QUESTION

Can nickel take up aluminium from a gas that is too lean to deposit aluminium?

I pass AlCl₃ and H₂ over a nickel film at fixed temperature, with some HCl in the gas. Aluminium would be deposited by

AlCl₃(g) + 3/2 H₂(g) → Al + 3 HCl(g).

From the equilibrium with pure solid aluminium I get a threshold AlCl₃ pressure, and my gas lies below it. How does the threshold move if the aluminium dissolves in the nickel instead of forming a phase of its own? Which pressures have to be held fixed in the comparison, and where does the uptake stop?

ANSWER

Yes, provided that the AlCl₃ pressure lies above the threshold for the alloy. If the reaction consumes b moles of precursor per mole of metal M deposited, and all other reacting gases keep their partial pressures, then

p(alloy) = p(pure M) · a_M^(1/b),

where a_M is the activity of M in the alloy relative to pure solid M. In your reaction b = 1, so the threshold is multiplied by the aluminium activity itself. For a_M < 1 there is a window p(alloy) < p < p(pure M) in which the gas removes M from pure M and adds M to the alloy. The uptake stops when a_M has risen so far that p(alloy) equals the pressure in the gas.

1. Premises and conventions

(i) Temperature T and total pressure P are constant. Argon, which takes no part in the reaction, makes up the total when a partial pressure is varied. All partial pressures are those of the named species at the solid.

(ii) The gas is ideal. The chemical potential of species j is

μ_j = μ_j°(T) + RT ln(p_j/p°),

with the standard pressure p° = 100 kPa.

(iii) The amount of gas is so large that the transfer of M leaves the partial pressures unchanged.

(iv) The film is a homogeneous bulk solution of M in a host N, here aluminium in nickel. Its surface and strain energies are left out. M is the one element exchanged between gas and solid: N stays out of the gas, and the other elements of the gas stay out of the solid.

(v) The activity is defined by

μ_M(alloy) = μ_M* + RT ln a_M,

where μ_M* belongs to pure solid M at the same T and P. Pure M therefore has a_M = 1. The activity a_N of the host is defined likewise, relative to pure solid N.

Because P is held constant by the argon, μ_M* has the same value in every comparison below. No assumption about the compressibility of the solid is needed.

2. The Gibbs energy of transferring M

Let A be the precursor. Write the reaction for one mole of M as

b A(g) → M + Σ ν_j G_j(g), with b > 0.

The sum runs over the other reacting gases. A gas that is produced has ν_j > 0, and a gas that is consumed has ν_j < 0. In your case A is AlCl₃, b = 1, ν(HCl) = 3 and ν(H₂) = −3/2.

If dn moles of M pass from the gas into the solid, the gas loses b dn moles of A and gains ν_j dn moles of each G_j. At constant T and P the Gibbs energy of gas and solid together changes by the sum of the chemical potentials times the changes in amount. This gives dG = D dn with

D = μ_M + Σ ν_j μ_j − b μ_A.

Inserting premises (ii) and (v) gives

D = D° + RT ln a_M + RT Σ ν_j ln(p_j/p°) − b RT ln(p_A/p°),   (1)

D° = μ_M* + Σ ν_j μ_j° − b μ_A°.

D° is the reaction Gibbs energy for pure solid M at pressure P and gases at p°. It contains nothing that depends on the alloy.

At constant T and P a spontaneous process lowers G. So M enters the solid if D < 0 and leaves it if D > 0. The threshold is D = 0.

3. The shift of the threshold

Set D = 0 in (1) and solve for the precursor pressure:

ln(p_A/p°) = (1/b) [ D°/RT + ln a_M + Σ ν_j ln(p_j/p°) ].   (2)

For pure M the term ln a_M is zero:

ln(p_pure/p°) = (1/b) [ D°/RT + Σ ν_j ln(p_j/p°) ].   (3)

Now subtract (3) from (2) at the same T, the same P and the same pressures p_j. The term with D° and the sum over the other gases cancel, which leaves

ln(p_alloy/p_pure) = (1/b) ln a_M,

p_alloy = p_pure · a_M^(1/b).   (4)

The exponent is 1/b because b moles of precursor share the change RT ln a_M in the chemical potential of one mole of M.

The same result follows from a cycle. Deposit one mole of M as pure M, then move it from pure M into a large amount of the alloy. The second step changes G by μ_M − μ_M* = RT ln a_M. At the alloy threshold this change must be balanced by the b moles of precursor, whose combined chemical potential has changed by b RT ln(p_alloy/p_pure). Equating the two gives (4) again.

4. Which way the metal goes

Define the saturation of the gas with respect to pure M as

S = (p_A/p_pure)^b.

Inserting (3) into (1) turns the driving force into

D = RT ln(a_M/S) = b RT ln(p_alloy/p_A).   (5)

For pure M, a_M = 1 and D = −RT ln S. A gas with S < 1 is undersaturated for pure M, and there D is positive: pure M would be etched. For an alloy with a_M < 1 there are three ranges.

– p_A < p_alloy, or S < a_M: both the alloy and pure M lose M to the gas.

– p_alloy < p_A < p_pure, or a_M < S < 1: the alloy gains M, while pure M loses it.

– p_A > p_pure, or S > 1: both gain M.

The middle range is the answer to your question. An activity below one opens the window, and the gas has to lie inside it. If a grain of pure aluminium and the film stand in such a gas, aluminium moves from the grain to the film by way of the gas. The Gibbs energy of that net transfer is the difference of the two driving forces, RT ln a_M, which is negative.

5. What b counts and what "otherwise fixed" means

Equation (4) refers to the partial pressure of one named species at fixed pressures of the other species in the reaction. The choice of reaction therefore matters, as three cases show.

Another gas as the variable. Keep AlCl₃ and one of the other two gases fixed, and ask at which pressure of the remaining gas D vanishes. In (1) a change ln a_M has to be cancelled by ν_j ln(p_j/p_j,pure). Hence

p_j(alloy) = p_j(pure) · a_M^(−1/ν_j).   (6)

For H₂ this is the factor a_M^(2/3), so the alloy needs less hydrogen if a_M < 1. For HCl it is a_M^(−1/3), so the alloy tolerates more HCl before it loses aluminium. The value of p_pure itself depends on HCl: by (3) it grows as the cube of the HCl pressure at fixed H₂ pressure. In the limit of vanishing HCl pressure it goes to zero. At given T and P, p_pure has a definite nonzero value once the H₂ pressure and a nonzero HCl pressure are specified.

A dimer in the gas. Suppose that the gas also contains Al₂Cl₆ in equilibrium with AlCl₃. The same deposition can be written with half a mole of dimer per mole of aluminium, so b = 1/2 and the dimer threshold is multiplied by a_M². This agrees with the factor a_M for AlCl₃, because the dimerisation equilibrium makes the dimer pressure proportional to the square of the AlCl₃ pressure. Let p₁ and p₂ be the monomer and dimer pressures at the threshold for pure aluminium. The sum of the two pressures is then multiplied by

(a_M p₁ + a_M² p₂)/(p₁ + p₂),

which for a_M < 1 lies between a_M² and a_M. The simple power law belongs to each species, and the total follows from it.

A subchloride as the precursor. Suppose that aluminium is deposited by

3/2 AlCl(g) → Al + 1/2 AlCl₃(g).

Here b = 3/2. At fixed AlCl₃ pressure the AlCl threshold is multiplied by a_M^(2/3). If instead H₂ and HCl are held fixed and all species are in equilibrium, the AlCl₃ pressure at the threshold is itself multiplied by a_M. The reaction above then contributes a further factor a_M^(1/3), and the AlCl pressure is multiplied by a_M^(2/3) · a_M^(1/3) = a_M. The direct reaction AlCl + 1/2 H₂ → Al + HCl has b = 1 and gives the same factor. The two exponents for AlCl belong to two different sets of fixed pressures.

6. Where the uptake stops

As the film takes up M, its activity changes, and the threshold moves with it. Let the film contain n_N moles of N, which stay constant, and n moles of M. The mole fraction of M is x = n/(n + n_N). By (5),

dG/dn = RT ln(a_M(x)/S).   (7)

Assume that a_M rises continuously and strictly from 0 at x = 0 to 1 at x = 1. For a gas with 0 < S < 1 there is then one composition x* with

a_M(x*) = S.   (8)

Below x* the derivative (7) is negative, above x* it is positive. So G has its minimum at x*. A film with less M than this takes up M, a film with more M gives it off, and both end at x*. Since S < 1, x* is less than one: the undersaturated gas loads the film to a finite content and does not turn it into pure M.

The total gain in Gibbs energy also has a short form. Let G_mix be the Gibbs energy of the film minus that of the same amounts of pure solid M and pure solid N. Because the Gibbs energy of a bulk phase is the sum of amounts times chemical potentials,

G_mix = RT (n ln a_M + n_N ln a_N).

Its derivative with respect to n at fixed n_N is μ_M − μ_M* = RT ln a_M, and it is zero at n = 0. Integrating (7) from pure N to the final amount n* therefore gives

ΔG = G_mix(n*) − n* RT ln S
   = RT (n* ln a_M + n_N ln a_N − n* ln S).

By (8) the first and last terms cancel:

ΔG = n_N RT ln a_N(x*).   (9)

The integrand (7) is negative on the whole way to x*, so ΔG is negative. The Gibbs energy released by loading pure N can be read from the activity that the host has at the end.

7. A model for the activity

To get numbers, a_M(x) has to be specified. I take a regular solution, a model in which the atoms mix at random and the interaction is described by one parameter Ω:

G_mix = RT [ n ln x + n_N ln(1 − x) ] + Ω n n_N/(n + n_N).

Differentiate with respect to n at fixed n_N. The mixing term can be written as RT [ n ln n + n_N ln n_N − (n + n_N) ln(n + n_N) ], and its derivative is RT [ ln n − ln(n + n_N) ] = RT ln x. The derivative of the last term is Ω n_N²/(n + n_N)² = Ω (1 − x)². Hence

ln a_M = ln x + (Ω/RT)(1 − x)².   (10)

Exchanging the roles of M and N gives

ln a_N = ln(1 − x) + (Ω/RT) x².   (11)

With (10) the threshold shift (4) becomes

p_alloy/p_pure = x^(1/b) · exp[ Ω(1 − x)²/(bRT) ].

The first factor comes from dilution. The second comes from the interaction, and it lowers the threshold further if Ω is negative.

The assumption of section 6 can be checked as well. From (10),

d(ln a_M)/dx = 1/x − 2(Ω/RT)(1 − x),

which is positive for 0 < x < 1 if Ω ≤ 0. Moreover, a_M goes to 0 as x → 0 and equals 1 at x = 1. So for Ω ≤ 0 equation (8) has one solution.

8. Numerical illustration: aluminium in a model nickel film

The gas and the film are specified as follows.

Temperature: 900 K
Total pressure, made up with argon: 200 kPa
H₂: 100 kPa
HCl: 2 Pa
AlCl₃: 0.01 Pa
Initial mole fraction of Al in the film: 0.1

Two parameters are assumed: D° = 240 kJ/mol for the reaction with pure solid aluminium, and Ω = −150 kJ/mol for the solution. The film is taken to remain one solution phase. The results below are those of this model, not measured properties of the nickel–aluminium system.

Threshold for pure aluminium. With b = 1, equation (3) reads

p_pure = p° · exp(D°/RT) · (p_HCl/p°)³ / (p_H₂/p°)^(3/2)
       = 67.9 kPa.

The AlCl₃ pressure in the gas is below this value. The saturation is S = p(AlCl₃)/p_pure = 1.47 × 10⁻⁷, and by (5) the deposition of pure aluminium would cost −RT ln S = 118 kJ/mol.

Threshold for the film. Equation (10) gives Ω/RT = −20.0 and, at the initial composition, a_Al = 8.88 × 10⁻⁹. By (4),

p_alloy = p_pure · a_Al = 6.03 × 10⁻⁴ Pa.

The gas lies above this threshold and below the one for pure aluminium, so it is inside the window. The driving force for uptake is

D = RT ln(a_Al/S) = −21.0 kJ/mol.

It is negative, so the film takes up aluminium.

The role of the interaction. With Ω = 0 the activity would equal the mole fraction, and the threshold over the same film would be 6.79 kPa. The gas lies below that value, so a film of this composition without the interaction would lose aluminium. In this example dilution alone does not suffice for the uptake, and the negative Ω brings it about.

Tolerance to HCl. With AlCl₃ and H₂ held at their pressures, D is zero at the HCl pressure

p_HCl · (S/a_Al)^(1/3) = 5.10 Pa.

Below this pressure the film at its initial composition gains aluminium, and above it the film loses aluminium.

The end of the uptake. Solving (8) with (10), that is

ln x* + (Ω/RT)(1 − x*)² = ln S,

gives x* = 0.166. On the way from the initial composition the film takes up 0.0882 mol of aluminium per mole of nickel. A film that starts as pure nickel ends at the same x*, and by (9) and (11) its loading releases 5.50 kJ per mole of nickel. At x* the threshold over the film has risen to the 0.01 Pa of AlCl₃ in the gas, and the uptake ends there.

The threshold over the model film rises with its aluminium content and crosses the AlCl₃ pressure of the gas at x* = 0.166, whereas the threshold for Ω = 0 stays above the gas pressure over the whole range shown. Both curves give the threshold AlCl₃ pressure against the mole fraction x at 900 K, with H₂ held at 100 kPa and HCl at 2 Pa, and they meet the threshold for pure aluminium at x = 1.

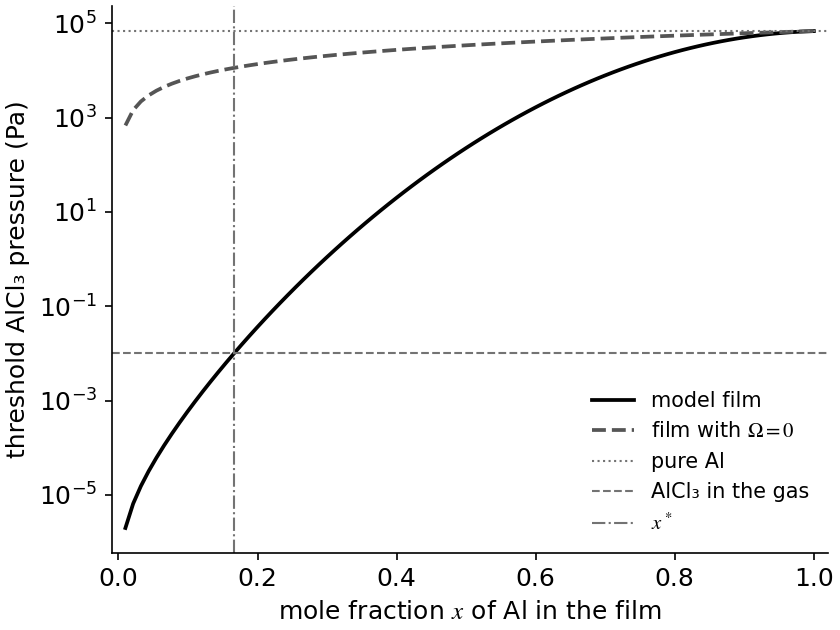

